\section*{Why do two different series describe the same current from a thin LiCoO$_2$ film?}

I am modelling potentiostatic titration of a sputtered LiCoO$_2$ film of thickness $l$ and area $A$. The electrolyte touches the face $x=0$, and the current collector at $x=l$ lets no Li through. A potential step lowers the Li concentration at $x=0$ by $C^*$ and holds it there. For the extraction current I have found a sum of decaying exponentials in $t$, and also the Cottrell current times a bracket containing $\exp(-k^2l^2/Dt)$. Are they the same function? And if I extract Li at a small constant current instead, why does the surface reach the same final concentration earlier than the charge $nFAC^*l$ suggests, by $l^2/(3D)$? I would like to see this from two unrelated directions.

\section*{Answer}

They are the same function. The time $l^2/(3D)$ comes from the curved concentration profile that a constant current needs.

Let $c(x,t)$ be the Li concentration in excess of the final surface value, so that $c=C^*$ everywhere at $t=0$. Take the chemical diffusion coefficient $D$ as constant. Count the extraction current $i$ as positive, with $n=1$ for Li$^+$, and write $J=i/(nFA)$ for the molar flux leaving at $x=0$. Then
\begin{equation}
\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2},\qquad
\left.\frac{\partial c}{\partial x}\right|_{x=l}=0,\qquad
J=D\left.\frac{\partial c}{\partial x}\right|_{x=0}.
\label{problem}
\end{equation}
The potential step adds $c(0,t)=0$ for $t>0$. The constant-current experiment fixes $J$ instead, and its transition time $\tau$ is defined by $c(0,\tau)=0$.

\subsection*{Route 1: Laplace transform}

\textbf{Potential step.} With a bar for the transform, (\ref{problem}) becomes $D\,\bar c''=s\bar c-C^*$. The solution that vanishes at $x=0$ and has zero slope at $x=l$ is
\begin{equation}
\bar c=\frac{C^*}{s}\left[1-\frac{\cosh\left((l-x)\sqrt{s/D}\right)}{\cosh\left(l\sqrt{s/D}\right)}\right].
\end{equation}
Its slope at $x=0$ gives the transformed flux
\begin{equation}
\bar J=C^*\sqrt{\frac{D}{s}}\,\tanh z,\qquad z=l\sqrt{\frac{s}{D}}.
\label{flux}
\end{equation}

This one function can be expanded in two ways. The first is the partial-fraction series
\begin{equation}
\tanh z=2z\sum_{m=1}^{\infty}\frac{1}{z^2+(2m-1)^2\pi^2/4}.
\end{equation}
Since $\sqrt{D/s}=l/z$, each term of $\bar J$ is
\begin{equation}
\frac{2C^*l}{l^2s/D+(2m-1)^2\pi^2/4},
\end{equation}
which is the transform of a decaying exponential. Hence
\begin{equation}
i=\frac{2nFADC^*}{l}\sum_{m=1}^{\infty}
\exp\left[-\frac{(2m-1)^2\pi^2Dt}{4l^2}\right].
\label{modes}
\end{equation}

The second is the geometric series, valid for $\mathrm{Re}\,z>0$:
\begin{equation}
\tanh z=\frac{1-e^{-2z}}{1+e^{-2z}}=1+2\sum_{k=1}^{\infty}(-1)^ke^{-2kz}.
\end{equation}
The inverse transform of $e^{-a\sqrt s}/\sqrt s$ is $e^{-a^2/4t}/\sqrt{\pi t}$. With $a=2kl/\sqrt D$ this gives
\begin{equation}
i=nFAC^*\sqrt{\frac{D}{\pi t}}
\left[1+2\sum_{k=1}^{\infty}(-1)^k\exp\left(-\frac{k^2l^2}{Dt}\right)\right].
\label{images}
\end{equation}
The factor before the bracket is the Cottrell current. Equations (\ref{modes}) and (\ref{images}) invert the same transform, so they agree at every $t>0$.

The total charge follows from $\int_0^\infty J\,dt=\lim_{s\to0}\bar J$. Because $\tanh z/z\to1$,
\begin{equation}
Q=nFAC^*l.
\label{charge}
\end{equation}

\textbf{Constant current.} Now $D\,\bar c'(0)=J/s$, and the solution is
\begin{equation}
\bar c=\frac{C^*}{s}-\frac{J}{s\sqrt{sD}}\,
\frac{\cosh\left((l-x)\sqrt{s/D}\right)}{\sinh\left(l\sqrt{s/D}\right)}.
\end{equation}
At the surface the quotient is $\coth z$. Inserting
\begin{equation}
\coth z=\frac1z+2z\sum_{k=1}^{\infty}\frac{1}{z^2+k^2\pi^2}
\end{equation}
and $\sqrt{sD}=Dz/l$ gives
\begin{equation}
\bar c(0)=\frac{C^*}{s}-\frac{J}{ls^2}-\frac{2Jl}{D}\sum_{k=1}^{\infty}
\frac{1}{s\,(l^2s/D+k^2\pi^2)}.
\end{equation}
Each term of the sum inverts to $(1-e^{-k^2\pi^2Dt/l^2})/(k^2\pi^2)$. With $\sum1/k^2=\pi^2/6$,
\begin{equation}
c(0,t)=C^*-\frac{Jt}{l}-\frac{Jl}{3D}+\frac{Jl}{D}\,S,\qquad
S=\frac{2}{\pi^2}\sum_{k=1}^{\infty}\frac{e^{-k^2\pi^2Dt/l^2}}{k^2}.
\label{surface}
\end{equation}
Setting $c(0,\tau)=0$ gives
\begin{equation}
\tau=\tau_0+\frac{l^2}{D}S(\tau),\qquad
\tau_0=\frac{nFAC^*l}{i}-\frac{l^2}{3D}.
\label{tau}
\end{equation}
Replacing every exponential in $S$ by the largest one shows that $0<S<\frac13e^{-\pi^2Dt/l^2}$ for $t>0$. So $\tau>\tau_0$, and for a current small enough that $\tau_0>0$,
\begin{equation}
0<\tau-\tau_0<\frac{l^2}{3D}\,e^{-\pi^2D\tau_0/l^2}.
\label{bound}
\end{equation}
As $i$ decreases, $\tau_0$ grows and this bound tends to zero. That is the sense in which $\tau=\tau_0$ at small constant current.

\subsection*{Route 2: reflections and modes, with no transform in time}

\textbf{Potential step.} Continue the initial profile beyond the film so that it is odd about $x=0$ and even about $x=l$. The result is a square wave of period $4l$: $+C^*$ on $(0,2l)$, $-C^*$ on $(2l,4l)$, and so on. Diffusion on the infinite line preserves both symmetries. Oddness keeps $c(0,t)=0$, and evenness keeps the slope at $x=l$ zero. Inside the film, the spreading square wave therefore solves the step problem.

First treat the wave as a set of jumps. At $x=2kl$, for every integer $k$, it jumps by $2C^*(-1)^k$. Under diffusion the gradient of each jump becomes a Gaussian, so
\begin{equation}
\left.\frac{\partial c}{\partial x}\right|_{x=0}
=\sum_{k=-\infty}^{\infty}\frac{2C^*(-1)^k}{\sqrt{4\pi Dt}}
\exp\left[-\frac{(2kl)^2}{4Dt}\right].
\end{equation}
The term $k=0$ gives the Cottrell current. The terms $k$ and $-k$ are equal, and multiplication by $nFAD$ gives (\ref{images}).

Then treat the same wave as a Fourier series. A sine of wavenumber $q$ decays as $e^{-Dq^2t}$, so
\begin{equation}
c=\frac{4C^*}{\pi}\sum_{m=1}^{\infty}\frac{1}{2m-1}
\sin\frac{(2m-1)\pi x}{2l}\,
\exp\left[-\frac{(2m-1)^2\pi^2Dt}{4l^2}\right].
\end{equation}
Differentiation at $x=0$ cancels the factor $2m-1$ and gives (\ref{modes}). The two series are thus two descriptions of one square wave, by its edges and by its harmonics. Integrating (\ref{modes}) over time gives
\begin{equation}
Q=nFA\,\frac{8C^*l}{\pi^2}\sum_{m=1}^{\infty}\frac{1}{(2m-1)^2}=nFAC^*l,
\end{equation}
because the sum is $\pi^2/8$.

\textbf{Constant current.} Conservation of Li makes the mean of $c$ equal to $C^*-Jt/l$. Look for a fixed shape $p(x)$ of zero mean that sinks with this mean. It must satisfy $Dp''=-J/l$, $p'(l)=0$ and $Dp'(0)=J$, so
\begin{equation}
p(x)=-\frac{J}{2Dl}(l-x)^2+\frac{Jl}{6D},\qquad p(0)=-\frac{Jl}{3D}.
\end{equation}
The surface therefore lies below the mean by $Jl/(3D)$. Since the mean falls at the rate $J/l$, the surface reaches zero earlier than the mean by $l^2/(3D)$.

The uniform start is restored by adding a profile $w$ that equals $-p$ at $t=0$ and carries no flux through either face. Its cosine expansion is
\begin{equation}
w=\frac{2Jl}{\pi^2D}\sum_{k=1}^{\infty}\frac{(-1)^k}{k^2}
\cos\frac{k\pi(l-x)}{l}\,e^{-k^2\pi^2Dt/l^2}.
\end{equation}
At $x=0$ the cosine is $(-1)^k$, so every term there is positive and decays. The sum $C^*-Jt/l+p(0)+w(0,t)$ reproduces (\ref{surface}). Once $w$ has decayed, setting the remaining terms to zero gives $\tau_0$ in (\ref{tau}).

\subsection*{Numbers for a model film}

Take these assumed values: $l=$ 500 nm, $D=$ 1000 nm$^2$/s, $C^*=$ 500 mol/m$^3$ and $A=$ 2 cm$^2$. The diffusion time $l^2/D$ is 250 s, and the total charge is 0.00482 C.

At $t=$ 50 s after the potential step the current is 0.0240 mA. Two terms of (\ref{modes}), or the Cottrell term with the single correction $k=1$ in (\ref{images}), give the same value to within one part in ten thousand.

The full current follows the Cottrell term at short times and bends over to the first exponential of (\ref{modes}) at long times. All three are plotted against the time after the potential step, with $l=$ 500 nm, $D=$ 1000 nm$^2$/s, $C^*=$ 500 mol/m$^3$ and $A=$ 2 cm$^2$ held fixed.

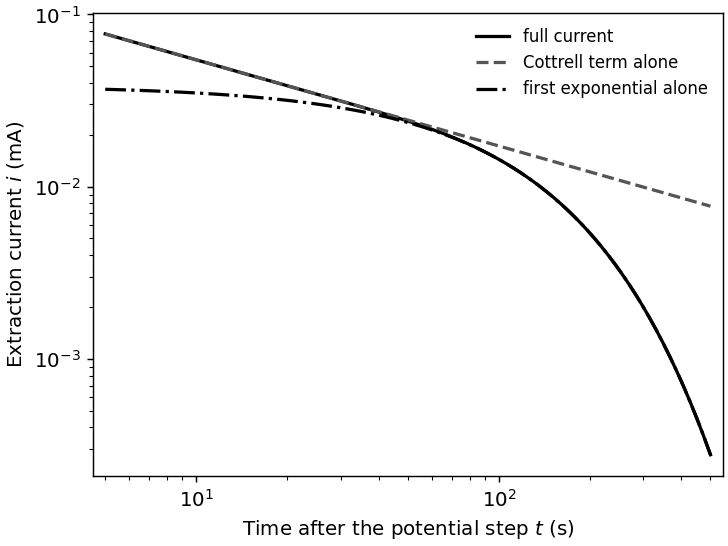

At a constant current of 0.01 mA, the charge alone would suggest a transition time of 482 s. Subtracting $l^2/(3D)=$ 83.3 s leaves $\tau_0=$ 399 s. By (\ref{bound}), $\tau$ exceeds this by less than 1 ms.

\subsection*{What each route assumes}

Both routes assume one-dimensional diffusion in a film of fixed, uniform thickness, a constant $D$ over the composition step, a uniform initial concentration and a blocking collector. All the current is taken to extract Li. For the potential step, the surface must take its new concentration at once, so interfacial and series resistances are set to zero. For constant current, $\tau$ marks a surface concentration. It marks a potential too if that concentration alone fixes the potential.

Route 1 further assumes that the time transforms exist and that the series may be inverted term by term for $t>0$. It uses the constancy of $D$ in time when it turns (\ref{problem}) into an equation with the single parameter $s$.

Route 2 assumes that superposition holds and that the reflected film has the same $D$ as the original, which a $D$ independent of position ensures. Its step solution does not need $D$ to be constant in time. If $D$ depends on $t$ alone, the variable $T=\int_0^tD\,dt'$ turns the diffusion equation into $\partial c/\partial T=\partial^2c/\partial x^2$. The concentration profile then keeps its form with $Dt$ replaced by $T$, and the flux is the current value of $D(t)$ times the surface gradient.